# Criterion for solute segregation to lower resistivity

## Statement

A metal line carries current along its axis and is crossed by planar grain boundaries of spacing $D$, perpendicular to the current. Solute that was uniformly dissolved moves from the grains to the boundaries until each boundary holds an areal excess $G$ (atoms per area). If the boundary resistance–area product $\gamma$ is linear in $G$, the resistivity changes by

$$
\Delta\rho=\frac{G}{D}\left(\frac{d\gamma}{dG}-\frac{A}{n}\right),
$$

where $A$ is the resistivity added per unit atomic fraction of dissolved solute and $n$ is the number of atoms per volume. Segregation therefore lowers the resistivity if and only if

$$
\frac{d\gamma}{dG}<\frac{A}{n}.
$$

In this linear regime the sign of $\Delta\rho$ depends neither on $D$ nor on the amount moved. The magnitude at given $G$ is proportional to $1/D$.

Both sides of the criterion have the unit Ω m⁴. The left side is the resistance–area product that one solute atom per area adds at a boundary. The right side is the product that the same atom per area adds inside a grain.

## Premises and conventions

1. **Geometry.** The current density $J$ is uniform and directed along $x$. The boundaries span the whole cross-section. One cell of length $D$ contains one boundary and half of the grain on either side. Spacing, cross-section and temperature are the same before and after the transfer.

2. **Grain interior.** At solute atomic fraction $c$ the interior has resistivity $\rho_h+Ac$, with $A>0$ constant. The term $\rho_h$ collects all other scattering, sidewall scattering included, and does not change during the transfer.

3. **Boundary.** The product $\gamma$ is the voltage across a cell, divided by $J$, in excess of what the grain interior would give if it extended up to the boundary plane. It is a function of $G$ alone, so it does not depend on $D$ or on $c$.

4. **Solute.** The excess is counted in the same way. With the local fraction $c(x)$ and the interior fraction $c_g$,
$$
G=\int_{\text{cell}} n\,[c(x)-c_g]\,dx .
$$
The atomic density $n$ is uniform and unchanged. The initial state has $c=c_0$ everywhere and $G=0$. No solute enters or leaves the line.

The derivative at the initial state is written $g=\gamma'(0)$.

## Proof

**Step 1: solute balance.** Before the transfer, a cell holds $nc_0D$ solute atoms per area. Afterwards, the definition of $G$ gives

$$
\int_{\text{cell}} n\,c(x)\,dx=nc_gD+G .
$$

Conservation equates the two amounts, so

$$
c_g=c_0-\frac{G}{nD}.
$$

Since $c_g$ cannot be negative, the excess is limited to $0\le G\le nc_0D$.

**Step 2: resistivity of the line.** The same current passes through interior and boundary, so their voltages add. By premises 2 and 3 the voltage across one cell is

$$
V=J\left[(\rho_h+Ac_g)D+\gamma(G)\right].
$$

The mean field is $V/D$, and the resistivity is the mean field divided by $J$:

$$
\rho=\rho_h+Ac_g+\frac{\gamma(G)}{D}.
$$

**Step 3: difference of the two states.** The initial resistivity is $\rho_h+Ac_0+\gamma(0)/D$. Subtracting it and inserting $c_g$ from step 1 gives

$$
\Delta\rho=\frac{1}{D}\left[\gamma(G)-\gamma(0)-\frac{AG}{n}\right].
$$

This holds for any function $\gamma(G)$ that meets premise 3. The first two terms are the change at the boundary, and the last is the gain from the purer grain.

**Step 4: linear regime.** If $\gamma(G)=\gamma(0)+gG$, then $d\gamma/dG=g$, and the bracket equals $G(g-A/n)$. This is the stated result. Because $G/D>0$, the sign of $\Delta\rho$ is the sign of $g-A/n$, which contains neither $D$ nor $G$. ∎

If $\gamma$ is differentiable at $G=0$ but not linear, dividing the expression of step 3 by $G$ and letting $G\to0$ gives

$$
\lim_{G\to0}\frac{\Delta\rho}{G}=\frac{1}{D}\left(g-\frac{A}{n}\right).
$$

The criterion then decides the sign for sufficiently small $G$, provided that $g\ne A/n$.

## How far the linear sign can be trusted

**Statement.** Let $\gamma$ be twice continuously differentiable with $|\gamma''|\le B$ between $0$ and $G$. The sign of $\Delta\rho$ is that of $g-A/n$ whenever

$$
\frac{BG}{2}<\left|g-\frac{A}{n}\right|.
$$

**Proof.** Taylor's theorem with integral remainder gives

$$
\gamma(G)-\gamma(0)-gG=\int_0^G (G-s)\,\gamma''(s)\,ds .
$$

The magnitude of the right side is at most $B\int_0^G(G-s)\,ds=BG^2/2$. Step 3 becomes

$$
\Delta\rho=\frac{G}{D}\left[g-\frac{A}{n}+r\right],\qquad |r|\le\frac{BG}{2}.
$$

Under the stated condition $r$ is smaller in magnitude than $g-A/n$ and cannot reverse the sign of the bracket. ∎

## The neutral boundary

**Statement.** Suppose that a solute atom in the boundary zone adds the same local resistivity as one in the grain. Then $d\gamma/dG=A/n$, and segregation leaves the resistivity unchanged.

**Proof.** Under this supposition the local resistivity in the zone exceeds that of the interior by $A[c(x)-c_g]$, apart from the solute-independent part that integrates to $\gamma(0)$. The excess defined in premise 3 is then

$$
\gamma(G)=\gamma(0)+\int_{\text{cell}}A\,[c(x)-c_g]\,dx=\gamma(0)+\frac{AG}{n},
$$

where the last step uses the definition of $G$. Its derivative is $A/n$, and step 3 gives $\Delta\rho=0$, whatever the shape of $c(x)$. ∎

The criterion thus asks whether a solute atom adds less resistance at the boundary than in the grain. Accumulation at the boundary does not by itself lower the resistivity.

## Unequal grains

**Statement.** For $M$ grains of unequal lengths $L_j$ and $M$ boundaries, each with the same excess $G$, the result holds with the mean spacing $D=\frac1M\sum_j L_j$.

**Proof.** Let grain $j$ lose $q_j$ solute atoms per area. Its fraction falls by $q_j/(nL_j)$, and its resistance–area product falls by

$$
A\,\frac{q_j}{nL_j}\,L_j=\frac{Aq_j}{n}.
$$

The length $L_j$ cancels. Conservation requires $\sum_j q_j=MG$, so the grains together contribute $-AMG/n$. The boundaries contribute $M[\gamma(G)-\gamma(0)]$. Dividing the sum by the total length $MD$ reproduces step 3, and the linear form follows as in step 4. ∎

## Fixed solute content

**Statement.** Let a fraction $f$ of the solute move, with $0<f\le1$. In the linear regime

$$
\Delta\rho=-f c_0\,(A-ng),
$$

so that at fixed $f$ and $c_0$ the magnitude is independent of $D$ as well.

**Proof.** The amount moved per cell and area is $G=fnc_0D$. Inserting $G/D=fnc_0$ in the main result gives $fnc_0(g-A/n)$, which is the stated expression. Linearity must then hold up to $G=fnc_0D$, a range that grows with $D$. ∎

**Comparison with a solute-free line.** A line without solute has resistivity $\rho_h+\gamma(0)/D$. After the transfer, the line with solute differs from it by

$$
c_0\left[(1-f)A+fng\right].
$$

The first term comes from the solute left in the grains, the second from the solute at the boundaries. The difference is negative if and only if

$$
g<-\frac{1-f}{f}\,\frac{A}{n}.
$$

For $0<g<A/n$, segregation therefore lowers the resistivity of the alloyed line but leaves it above that of the solute-free line. Falling below the solute-free value requires a negative $g$: the excess solute must reduce the boundary resistance itself.

## Where spacing enters the sign

**Statement.** Let $\gamma(G)=\gamma(0)+gG+\tfrac12\beta G^2$ with $\beta>0$ and $g<A/n$. At fixed $D$, and if the solute supply suffices, the resistivity is lowest at

$$
G_m=\frac{A/n-g}{\beta},\qquad
\Delta\rho_m=-\frac{(A/n-g)^2}{2\beta D},
$$

and it returns to its initial value at $G_\times=2G_m$. If instead a fixed fraction $f$ of a fixed content $c_0$ moves, segregation lowers the resistivity for $D<D_\times$ and raises it for $D>D_\times$, where

$$
D_\times=\frac{2(A/n-g)}{\beta f n c_0}.
$$

**Proof.** Step 3 gives

$$
\Delta\rho=\frac{1}{D}\left[\left(g-\frac{A}{n}\right)G+\frac{\beta G^2}{2}\right].
$$

The derivative with respect to $G$ vanishes at $G_m$, and the second derivative $\beta/D$ is positive, so this is a minimum. Insertion gives $\Delta\rho_m$. The bracket has the zeros $G=0$ and $G=2G_m$, and it is negative between them. Setting $fnc_0D=2G_m$ gives $D_\times$. Since $G=fnc_0D$ increases with $D$, smaller spacings lie in the negative range and larger ones beyond it. ∎

For a given $G$, the bracket contains no $D$ even here. The spacing affects the sign through the amount that each boundary receives. In the linear regime $\beta=0$, and this route is closed.

## Numerical illustration: manganese in a copper line

The example is a model line with copper as host and manganese as solute. Its material parameters are assumed round values, so the results belong to the model. The function $\gamma(G)$ is assumed linear up to the excess considered.

| Quantity | Value | Status |
|---|---|---|
| boundary spacing $D$ | 40 nm | given |
| initial solute fraction $c_0$ | 0.002 | given |
| final areal excess $G$ | 4 × 10¹⁸ m⁻² | given |
| atomic density $n$ | 8 × 10²⁸ m⁻³ | assumed |
| solute coefficient $A$ | 3 × 10⁻⁶ Ω m | assumed |
| boundary slope $g$ | 1.5 × 10⁻³⁵ Ω m⁴ | assumed |
| initial boundary product $\gamma(0)$ | 3 × 10⁻¹⁶ Ω m² | assumed |
| remaining grain resistivity $\rho_h$ | 2 × 10⁻⁸ Ω m | assumed |

**Supply.** A cell holds $nc_0D$ = 6.40 × 10¹⁸ m⁻² solute atoms per area, which exceeds $G$. The fraction moved is $f$ = 0.625, and the grains keep the solute fraction $c_g$ = 7.50 × 10⁻⁴.

**Criterion.** The threshold is $A/n$ = 3.75 × 10⁻³⁵ Ω m⁴. The assumed slope lies below it, so segregation lowers the resistivity of this model line.

**Magnitude.** The purer grains contribute $-AG/(nD)$ = −3.75 × 10⁻⁹ Ω m. The boundaries contribute $gG/D$ = 1.50 × 10⁻⁹ Ω m. The sum is

$\Delta\rho$ = −2.25 × 10⁻⁹ Ω m.

**Check from the two states.** The formula of step 2 gives 3.35 × 10⁻⁸ Ω m before the transfer and 3.125 × 10⁻⁸ Ω m after it. Their difference equals the $\Delta\rho$ above and amounts to −6.72 % of the initial resistivity.

**Comparisons.** The solute-free model line has 2.75 × 10⁻⁸ Ω m. The segregated line stays above this value, as it must for $g>0$. At twice the spacing and the same $G$, the change is −1.12 × 10⁻⁹ Ω m: half the magnitude, with the same sign.

The plot below shows the resistivity after the transfer against $G$ for four boundary slopes $g$, up to complete transfer of the solute, with $\gamma(G)$ taken as linear throughout, $D$ = 40 nm, $c_0$ = 0.002 and the other parameters as in the table. The resistivity falls for $g<A/n$, stays constant for $g=A/n$ and rises for $g>A/n$. Only the line with negative $g$ drops below the solute-free value, and only once enough solute has moved.

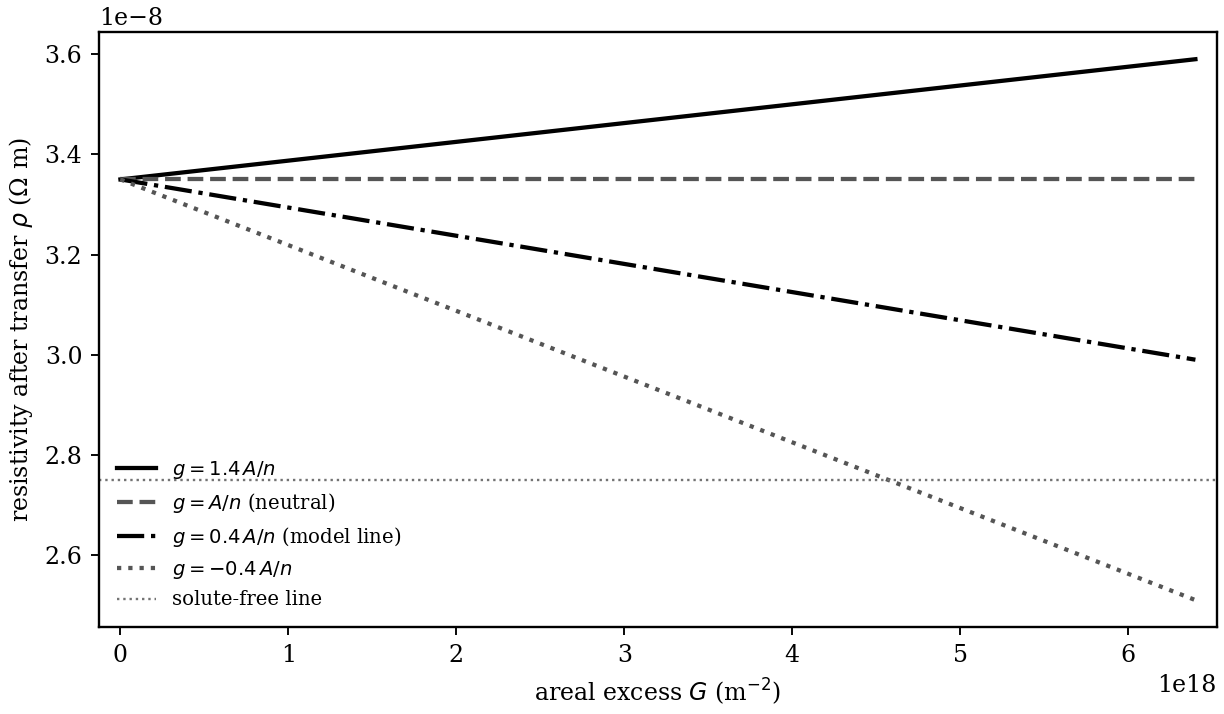

